# Fourier coefficients of the X-ray susceptibility

## 1. Conventions and result

SI units are used. The electron has charge $-e$ and mass $m$, and the classical electron radius is $r_e=e^2/(4\pi\varepsilon_0mc^2)$. Fields vary in time as $e^{-i\omega t}$. The vacuum wavelength is $\lambda$, and $k=\omega/c=2\pi/\lambda$.

The crystal is perfect and non-magnetic, with its nuclei held at their sites. The unit cell has volume $V$ and contains atoms $j$ at $\mathbf r_j$. Reciprocal lattice vectors $\mathbf h$ include the factor $2\pi$, so $|\mathbf h|=2\pi/d$ for a spacing $d$.

The susceptibility is defined by $\mathbf P=\varepsilon_0\chi\mathbf E$. It has the period of the lattice:

$$\chi(\mathbf r)=\sum_{\mathbf h}\chi_h\,e^{i\mathbf h\cdot\mathbf r},\qquad \chi_h=\frac1V\int_{\rm cell}\chi(\mathbf r)\,e^{-i\mathbf h\cdot\mathbf r}\,d^3r. \tag{1}$$

Let $\rho(\mathbf r)$ be the number density of electrons, written as a sum of atomic densities $\rho_j$. Since $e^{-i\mathbf h\cdot\mathbf r}$ is periodic, the integral of all atoms over one cell equals the integral of one cell's atoms over all space:

$$F_h^0=\int_{\rm cell}\rho\,e^{-i\mathbf h\cdot\mathbf r}d^3r=\sum_jf_j^0\,e^{-i\mathbf h\cdot\mathbf r_j},\qquad f_j^0=\int\rho_j(\mathbf r)\,e^{-i\mathbf h\cdot\mathbf r}d^3r. \tag{2}$$

Binding adds a term $\Delta f_j$, which each route supplies. The structure factor is

$$F_h=\sum_j\left(f_j^0+\Delta f_j\right)e^{-i\mathbf h\cdot\mathbf r_j},\qquad \Delta f_j=f_j'-if_j''. \tag{3}$$

**Result.** Far above the resonances $\Delta f_j\to0$, and

$$\chi(\mathbf r)=-\frac{r_e\lambda^2}{\pi}\,\rho(\mathbf r). \tag{4}$$

With $\Delta f_j$ retained, and to first order in the susceptibility,

$$\boxed{\chi_h=-\frac{r_e\lambda^2}{\pi V}F_h,\qquad n=1+\frac{\chi_0}{2},\qquad \mu_0=\frac{2\pi}{\lambda}\,|\mathrm{Im}\,\chi_0|} \tag{5}$$

Here $n$ is the mean refractive index and $\mu_0$ the linear absorption coefficient of the intensity, both for a wave that excites no reflection. In the limit (4) $\chi_0$ is real, so absorption comes from $f''$. With $e^{-i\omega t}$, absorption means $\mathrm{Im}\,\chi_0>0$. The opposite time convention conjugates $\chi_0$, and the modulus in (5) covers both.

**Field equation.** Maxwell's equations give $\nabla\times\nabla\times\mathbf E=k^2(1+\chi)\mathbf E$. Insert (1) and a Bloch wave $\mathbf E=\sum_{\mathbf h}\mathbf E_he^{i\mathbf K_h\cdot\mathbf r}$, where $\mathbf K_h=\mathbf K+\mathbf h$. The double curl has no component along $\mathbf K_h$, so the longitudinal part of each $\mathbf E_h$ is of first order in $\chi$. Its product with $\chi$ is of second order and is dropped. The transverse parts obey

$$\left(K_h^2-k^2\right)\mathbf E_h=k^2\sum_{\mathbf h'}\chi_{h-h'}\,[\mathbf E_{h'}]_\perp, \tag{6}$$

where $\perp$ denotes the component perpendicular to $\mathbf K_h$. Equation (6) holds to first order for a periodic scalar $\chi$ with $|\chi(\mathbf r)|\ll1$ and contains no model of the electrons.

## 2. Route A: polarization of driven electrons

The method is to solve Newton's equation, form the polarization and take its Fourier coefficients.

### A1. Motion

Divide the electrons into classes $s$, with densities $\rho_s(\mathbf r)$ that add up to $\rho$. Each class has a resonance frequency $\omega_s$ and a damping rate $\gamma_s>0$. An electron with rest position $\mathbf r$ is displaced by $\boldsymbol\xi_s$.

Keep terms linear in the field. The magnetic force is a product of velocity and field, so it is of second order. The same holds for the change of $\mathbf E$ over the distance $\boldsymbol\xi_s$. What remains is

$$m\left(\ddot{\boldsymbol\xi}_s+\gamma_s\dot{\boldsymbol\xi}_s+\omega_s^2\boldsymbol\xi_s\right)=-e\,\mathbf E(\mathbf r)\,e^{-i\omega t}.$$

The steady solution has the amplitude

$$\boldsymbol\xi_s=\frac{e}{m}\,\frac{\mathbf E(\mathbf r)}{\omega^2-\omega_s^2+i\gamma_s\omega}. \tag{7}$$

### A2. Polarization

To first order the current density is $-e\sum_s\rho_s\dot{\boldsymbol\xi}_s$, with the undisturbed densities. It equals $\partial\mathbf P/\partial t$, so $\mathbf P=-e\sum_s\rho_s\boldsymbol\xi_s$ and

$$\chi(\mathbf r)=-\frac{e^2}{\varepsilon_0m\omega^2}\sum_s\rho_s(\mathbf r)\,D_s,\qquad D_s=\frac{\omega^2}{\omega^2-\omega_s^2+i\gamma_s\omega}. \tag{8}$$

With $e^2/(\varepsilon_0m)=4\pi r_ec^2$ and $\omega=2\pi c/\lambda$, the prefactor is

$$\frac{e^2}{\varepsilon_0m\omega^2}=\frac{4\pi r_e}{k^2}=\frac{r_e\lambda^2}{\pi}. \tag{9}$$

For $\omega_s/\omega\to0$ and $\gamma_s/\omega\to0$, each $D_s\to1$, and (8) becomes (4). The sign follows from (7): above resonance $\boldsymbol\xi_s$ is parallel to $\mathbf E$, so the dipole $-e\boldsymbol\xi_s$ opposes the field.

### A3. Fourier coefficients

Assign each class to one atom. Let $f_s^0$ be the transform of its density about that nucleus, as in (2). Inserting (8) in (1) gives

$$\chi_h=-\frac{r_e\lambda^2}{\pi V}\sum_je^{-i\mathbf h\cdot\mathbf r_j}\sum_{s\in j}f_s^0D_s.$$

This is the first relation of (5), with

$$\Delta f_j=\sum_{s\in j}f_s^0\,(D_s-1). \tag{10}$$

At $\mathbf h=0$, $f_s^0$ is the number $N_s$ of electrons in the class, and

$$f_j''=\sum_{s\in j}N_s\,\frac{\gamma_s\omega^3}{(\omega^2-\omega_s^2)^2+\gamma_s^2\omega^2}>0. \tag{11}$$

Hence $\mathrm{Im}\,F_0<0$ and $\mathrm{Im}\,\chi_0>0$.

### A4. Index and absorption

Let one wave $\mathbf E_0$ dominate. By (6) it drives the others with amplitudes

$$\mathbf E_h\simeq\frac{k^2\chi_h}{K_h^2-k^2(1+\chi_0)}\,[\mathbf E_0]_\perp.$$

Assume $|K_h^2-k^2(1+\chi_0)|\gg k^2|\chi_h|$ for every $\mathbf h\ne0$, which is the condition that no reflection is excited. Inserted in the $\mathbf h=0$ member of (6), each of these waves then changes $K^2/k^2$ by much less than $|\chi_{-h}|$, and these changes are neglected. That member reduces to $K^2\simeq k^2(1+\chi_0)$, so

$$n=\frac Kk\simeq\sqrt{1+\chi_0}\simeq1+\frac{\chi_0}{2}.$$

A wave $e^{inkz}$ has an intensity proportional to $e^{-2k\,\mathrm{Im}\,n\,z}$. Therefore

$$\mu_0=2k\,\mathrm{Im}\,n=\frac{2\pi}{\lambda}\,\mathrm{Im}\,\chi_0=\frac{2r_e\lambda}{V}\sum_jf_j''. \tag{12}$$

This completes (5).

### A5. Energy balance

Friction takes the mean power $\tfrac12m\gamma_s\omega^2|\boldsymbol\xi_s|^2$ from one electron. Divide by the intensity $\tfrac12\varepsilon_0c|\mathbf E|^2$ and use (7) to obtain a cross section:

$$\sigma_s=\frac{4\pi r_ec\,\gamma_s\omega^2}{(\omega^2-\omega_s^2)^2+\gamma_s^2\omega^2}=-2r_e\lambda\,\mathrm{Im}\,D_s.$$

Summing over the electrons of a cell and dividing by $V$ returns (12). The power lost by the wave is the work done against friction.

## 3. Route B: energy shift of a photon

The method is to compute the Hamiltonian matrix of one photon in the crystal by quantum perturbation theory. The $\chi_h$ are then identified as the coefficients for which (6) has the same modes. No displacement or polarization is computed.

### B1. Modes of a periodic dielectric

Fix a real $\mathbf K$ with $|\mathbf K|=|\mathbf K+\mathbf h|=k$. This is Bragg's law, $|\mathbf h|=2k\sin\theta$, with $2\theta$ the angle between the two waves. Assume that no third wave meets the condition.

Take real unit polarization vectors $\mathbf u_0$ and $\mathbf u_h$, and put $C=\mathbf u_0\cdot\mathbf u_h$. For both perpendicular to the scattering plane ($\sigma$ polarization), $C=1$. For both in that plane ($\pi$ polarization), $C=\cos2\theta$. The two cases do not mix, because their vectors are orthogonal.

Let the mode frequency be $\omega+\delta\omega$, with $\omega=ck$. In (6), replace $k^2$ by $(\omega+\delta\omega)^2/c^2$. To first order the bracket on the left becomes $-2k^2\delta\omega/\omega$, so

$$\delta\omega\begin{pmatrix}E_0\\E_h\end{pmatrix}=-\frac\omega2\begin{pmatrix}\chi_0&C\chi_{-h}\\C\chi_h&\chi_0\end{pmatrix}\begin{pmatrix}E_0\\E_h\end{pmatrix}. \tag{13}$$

### B2. Hamiltonian

Take non-relativistic electrons $l$ without spin coupling, in the Coulomb gauge. The substitution $\mathbf p\to\mathbf p+e\mathbf A$ adds two terms to the Hamiltonian of crystal and free field:

$$H_1=\frac em\sum_l\mathbf A(\mathbf r_l)\cdot\mathbf p_l,\qquad H_2=\frac{e^2}{2m}\sum_l\mathbf A(\mathbf r_l)^2.$$

In a periodic box of volume $\Omega$, made of whole cells,

$$\mathbf A(\mathbf r)=\sum_{\mathbf K,\mathbf u}\sqrt{\frac{\hbar}{2\varepsilon_0c|\mathbf K|\Omega}}\;\mathbf u\left(a_{\mathbf K\mathbf u}e^{i\mathbf K\cdot\mathbf r}+a^\dagger_{\mathbf K\mathbf u}e^{-i\mathbf K\cdot\mathbf r}\right).$$

Consider two states with the electrons in their ground state $|G\rangle$ and one photon, in mode $\mathbf K$ or in mode $\mathbf K+\mathbf h$. They are degenerate. To order $e^2$, the effective matrix element $M_h$ from the first to the second is the first-order term of $H_2$ plus the second-order term of $H_1$. Shifts that are present without the photon are counted in the ground-state energy.

### B3. The term in $\mathbf A^2$

The product $a^\dagger_{\mathbf K+\mathbf h}a_{\mathbf K}$ occurs twice in $\mathbf A^2$, each time with the factor $Ce^{-i\mathbf h\cdot\mathbf r}$. Thus

$$M_h^{(2)}=\frac{e^2}{2m}\cdot2\cdot\frac{\hbar}{2\varepsilon_0\omega\Omega}\,C\,\langle G|\sum_le^{-i\mathbf h\cdot\mathbf r_l}|G\rangle,$$

where the superscript names the term of the Hamiltonian. By the definition of the density, the expectation value is $\int_\Omega\rho\,e^{-i\mathbf h\cdot\mathbf r}d^3r=(\Omega/V)F_h^0$. Hence

$$M_h^{(2)}=\Lambda\,C\,F_h^0,\qquad \Lambda=\frac{e^2\hbar}{2\varepsilon_0m\omega V}=\frac{2\pi r_e\hbar c^2}{\omega V}. \tag{14}$$

This step holds for any many-electron ground state with a periodic density.

### B4. The term in $\mathbf A\cdot\mathbf p$

Keep $H_1$ for $N$ electrons of an atom that form an isotropic system of their own, small compared with $1/k$. Omit it for the other electrons. The factor $e^{i\mathbf K\cdot\mathbf r}$ may then be taken at the nucleus, which is the dipole approximation.

Let $\boldsymbol\Pi$ be the total momentum of these electrons. Their excited states $|\nu\rangle$ have excitation energies $\hbar\omega_\nu$, and $\Pi_\nu=\langle\nu|\Pi_x|G\rangle$. By isotropy, the two polarization vectors enter the sum over each level through $C$.

There are two kinds of intermediate state:

- The incident photon is absorbed first. The energy denominator is $\hbar(\omega-\omega_\nu+i0)$, where $+i0$ selects the retarded response.
- The final photon is emitted first. Two photons are present, and the denominator is $-\hbar(\omega+\omega_\nu)$.

Each of the $\Omega/V$ cells contributes equally, so

$$M_h^{(1)}=\frac{\Lambda C}{m\hbar}\sum_je^{-i\mathbf h\cdot\mathbf r_j}\sum_\nu|\Pi_\nu|^2\left[\frac1{\omega-\omega_\nu+i0}-\frac1{\omega+\omega_\nu}\right].$$

The bracket equals $2\omega_\nu/(\omega^2-\omega_\nu^2+i0)$. Define the oscillator strengths $g_\nu=2|\Pi_\nu|^2/(m\hbar\omega_\nu)$. Then

$$M_h^{(1)}=\Lambda C\sum_je^{-i\mathbf h\cdot\mathbf r_j}\Delta f_j,\qquad \Delta f_j=\sum_\nu\frac{g_\nu\,\omega_\nu^2}{\omega^2-\omega_\nu^2+i0}. \tag{15}$$

For potentials independent of momentum, the Thomas–Reiche–Kuhn sum rule gives $\sum_\nu g_\nu=N$. If all the strength lies at $\omega_\nu\le\omega_{\max}<\omega$, it follows that

$$0\le\Delta f_j\le\frac{N\omega_{\max}^2}{\omega^2-\omega_{\max}^2}.$$

So $\Delta f_j$ vanishes far above the resonances.

If a continuum reaches $\omega$, let $S(\omega)=\sum_\nu g_\nu\delta(\omega-\omega_\nu)$ be its strength per unit frequency. The imaginary part of $1/(y+i0)$ is $-\pi\delta(y)$, and $\delta(\omega^2-\omega_\nu^2)=\delta(\omega-\omega_\nu)/(2\omega)$. Therefore

$$f_j''=\frac\pi2\,\omega\,S(\omega). \tag{16}$$

### B5. Identification

Adding (14) and (15) gives $M_h=\Lambda CF_h$. The diagonal elements follow on setting $\mathbf h=0$ and $C=1$, and the reverse element on replacing $\mathbf h$ by $-\mathbf h$. The photon amplitudes $c_0$ and $c_h$ obey

$$\hbar\,\delta\omega\begin{pmatrix}c_0\\c_h\end{pmatrix}=\Lambda\begin{pmatrix}F_0&CF_{-h}\\CF_h&F_0\end{pmatrix}\begin{pmatrix}c_0\\c_h\end{pmatrix}. \tag{17}$$

Both modes have the same unperturbed frequency, so their field amplitudes are proportional to $c_0$ and $c_h$ with one common factor. Equations (13) and (17) then describe the same modes if

$$\chi_h=-\frac{2\Lambda}{\hbar\omega}F_h=-\frac{4\pi r_ec^2}{\omega^2V}F_h=-\frac{r_e\lambda^2}{\pi V}F_h.$$

The factor $C$ cancels, so one scalar susceptibility serves both polarizations. For $\Delta f_j\to0$ these $\chi_h$ are the Fourier coefficients of (4).

### B6. Index and absorption

Away from all reflections the photon state is not degenerate with any diffracted wave, and its shift is the diagonal element: $\delta\omega=\Lambda F_0/\hbar=-\omega\chi_0/2$. To first order,

$$n=\frac{ck}{\omega+\delta\omega}=1+\frac{\chi_0}{2}.$$

The photon survives with probability $e^{2\,\mathrm{Im}\,\delta\omega\,t}=e^{-\omega\,\mathrm{Im}\,\chi_0\,t}$. To leading order it travels $z=ct$, so $\mu_0=k\,\mathrm{Im}\,\chi_0$. This completes (5).

Fermi's golden rule gives the same loss as a rate of transitions per atom:

$$w=\frac{2\pi}{\hbar^2}\,\frac{e^2}{m^2}\,\frac{\hbar}{2\varepsilon_0\omega\Omega}\sum_\nu|\Pi_\nu|^2\delta(\omega-\omega_\nu)=\frac{\pi e^2S(\omega)}{2\varepsilon_0m\Omega}.$$

Division by the photon flux $c/\Omega$ gives the cross section $2\pi^2r_ec\,S(\omega)$, which by (16) is $2r_e\lambda f_j''$. Summing over a cell and dividing by $V$ gives $k\,\mathrm{Im}\,\chi_0$ again.

## 4. What each route assumes

Both routes assume a perfect lattice with fixed nuclei, non-relativistic electrons without spin coupling, and $|\chi(\mathbf r)|\ll1$. Both use (6) to connect $\chi$ with the waves. Both obtain $n$ and $\mu_0$ for a direction in which no reflection is excited.

| | Route A | Route B |
|---|---|---|
| Electrons | classical oscillators distributed with density $\rho$ | quantum ground state with density $\rho$ |
| Field | classical, acting at the rest position | one photon in a quantized field |
| Expansion | linear in $\mathbf E$ | order $e^2$ in the coupling |
| Scalar $\chi$ | isotropic restoring force | isotropic resonant system |
| Binding | parameters $\omega_s$ | transitions in the dipole approximation |
| Absorption | parameters $\gamma_s$ | transitions into a continuum |
| Limit (4) | $\omega_s,\gamma_s\ll\omega$ | $\omega_\nu\ll\omega$ for the transitions kept, $H_1$ omitted for other electrons |
| Coefficients obtained | all $\mathbf h$ | those with $d\ge\lambda/2$ |

Route A postulates a local response and so obtains $\chi(\mathbf r)$ point by point. Route B needs two degenerate photon modes, so it fixes the coefficients for which Bragg's law can be met. In return, its term $F_h^0$ needs no oscillator model.

The binding terms agree under a common premise. For $\gamma_s\to0^+$,

$$D_s-1=\frac{\omega_s^2}{\omega^2-\omega_s^2+i0}.$$

For a class small compared with $1/|\mathbf h|$, also $f_s^0\to N_s$. Equation (10) then becomes (15), with $N_s$ in the place of $g_\nu$.

## 5. Example: LiF 200 and a model semiconductor

The given wavelength, taken for Ag Kα, is $\lambda$ = 0.56 Å. The photon energy is 22.1 keV.

### Model atoms

Two kinds of shell are assumed.

An **inner pair** fills a sphere of assumed radius 0.03 Å uniformly. Its scattering factor is taken in the point-like approximation, so $f^0=2$. Its strength is $S(\omega')=4\omega_K^2/\omega'^3$ above an edge $\omega_K$ and zero below, which integrates to 2. Put $t=\omega'^2/\omega_K^2$ and $x=\omega^2/\omega_K^2>1$ in (15). Partial fractions give

$$\Delta f=2\int_1^\infty\frac{dt}{t\,(x-t+i0)}=\frac2x\left[\ln(x-1)-i\pi\right]. \tag{18}$$

An **extended shell** of $N$ electrons has $\Delta f=0$ and the density $Ne^{-r/b}/(8\pi b^3)$. With $h=|\mathbf h|$, equation (2) gives

$$f^0=\frac{N}{2b^3h}\int_0^\infty r\,e^{-r/b}\sin hr\,dr=\frac{N}{(1+h^2b^2)^2}. \tag{19}$$

### Crystals

**LiF** has the rock-salt structure with $a$ = 4.028 Å at room temperature (compiled value, from "Compression behavior of lithium fluoride", NSF PAR). The following ion parameters are assumed:

- F⁻ has an inner pair with $\hbar\omega_K$ = 700 eV and eight electrons with $b$ = 0.17 Å.
- Li⁺ has two electrons with $b$ = 0.10 Å.

Put F⁻ on the face-centred cubic sites, whose phases sum to 4 for Miller indices that are all even or all odd. Li⁺ is displaced by $\tfrac a2(1,1,1)$, which gives the phase factor $+1$ for 200. Thus $F_{200}=4(f_{\rm F}+f_{\rm Li})$, where $f=f^0+\Delta f$.

The **model semiconductor** has the diamond structure with an assumed $a$ = 5.4 Å. Each atom is assumed to have an inner pair with $\hbar\omega_K$ = 1800 eV, eight electrons with $b$ = 0.10 Å and four with $b$ = 0.40 Å. The second sublattice is displaced by $\tfrac a4(1,1,1)$, with the phase factor $-1$ for 200 and $+1$ for 400. Thus $F_{200}=0$ and $F_{400}=8f$.

In both crystals $V=a^3$. The entries from $f'$ downward rest on the assumed shells and are results of the models.

| Quantity | LiF model, 200 | Semiconductor model, 400 |
|---|---|---|
| $d$ (Å) | 2.014 | 1.35 |
| $\theta$ (degrees) | 7.99 | 12.0 |
| $r_e\lambda^2/(\pi V)$ | 4.30 × 10⁻⁸ | 1.79 × 10⁻⁸ |
| $f'$ of the inner pair | 0.0138 | 0.0663 |
| $f''$ of the inner pair | 0.00628 | 0.0415 |
| $\mathrm{Re}\,F_0$ | 48.06 | 112.53 |
| $\mathrm{Re}\,F_h$ | 34.2 | 61.4 |
| $\mathrm{Re}\,\chi_0$ | −2.07 × 10⁻⁶ | −2.01 × 10⁻⁶ |
| $\mathrm{Re}\,\chi_h$ | −1.47 × 10⁻⁶ | −1.10 × 10⁻⁶ |
| $\mathrm{Im}\,\chi_0=\mathrm{Im}\,\chi_h$ | 1.08 × 10⁻⁹ | 5.94 × 10⁻⁹ |
| $1-\mathrm{Re}\,n$ | 1.03 × 10⁻⁶ | 1.01 × 10⁻⁶ |
| $\mu_0$ (cm⁻¹) | 1.21 | 6.66 |

At the centre of an atom with an inner pair, its density gives by (4) $|\chi|$ = 0.050 in the LiF model and 0.051 in the semiconductor model, in keeping with the premise $|\chi(\mathbf r)|\ll1$. Binding raises $\mathrm{Re}\,F_0$ above the electron count of the cell by 0.12 % in the LiF model and by 0.47 % in the semiconductor model. These are the relative corrections to $\mathrm{Re}\,\chi_0$ as given by (4).

How does the error of the limit (4) in $\chi_0$ depend on the wavelength? The plot shows $\sum_j f_j'$ and $\sum_j f_j''$ from (18), each divided by the electron count of the cell, with the edges held at 700 eV in the LiF model and 1800 eV in the semiconductor model. Both corrections shrink toward short wavelengths, the absorptive one as $\lambda^2$ and the real one more slowly because of the logarithm, and both are larger in the semiconductor model, whose edge lies closer to the photon energy.

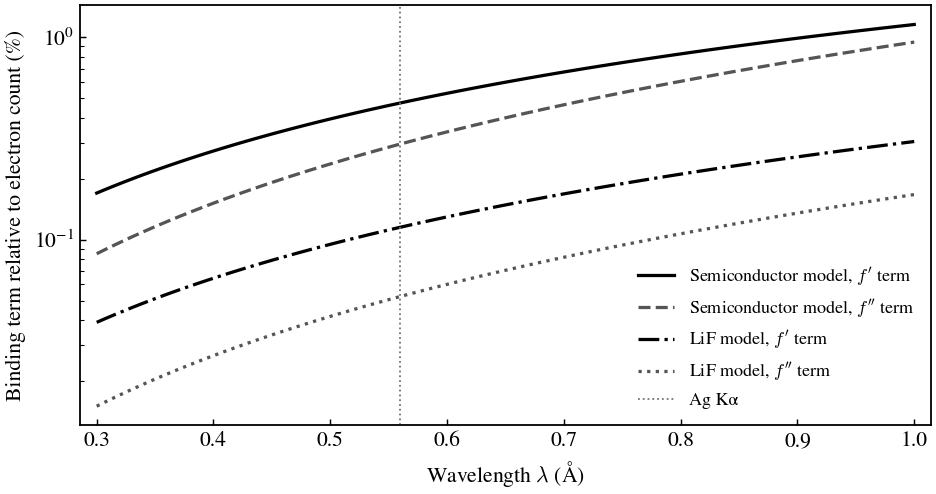

### The two modes at the Bragg condition

For both reflections $\chi_h=\chi_{-h}$. The modes of (13) are then $E_h=\pm E_0$, with

$$\delta\omega_\pm=-\frac\omega2\left(\chi_0\pm C\chi_h\right).$$

Their photon energies differ by $\hbar\omega\,|C\,\mathrm{Re}\,\chi_h|$. For $\sigma$ polarization this is 32.6 meV in the LiF model and 24.3 meV in the semiconductor model.

The absorbing pairs are treated as point-like and scatter in phase, which makes $\mathrm{Im}\,\chi_h=\mathrm{Im}\,\chi_0$. The decay rates $-2\,\mathrm{Im}\,\delta\omega_\pm$ are therefore $c\mu_0(1\pm C)$. For $\sigma$ polarization one mode decays at twice the mean rate. The other has a field proportional to $1-e^{i\mathbf h\cdot\mathbf r}$, which vanishes at the centre of every inner pair, and in this approximation it is not absorbed.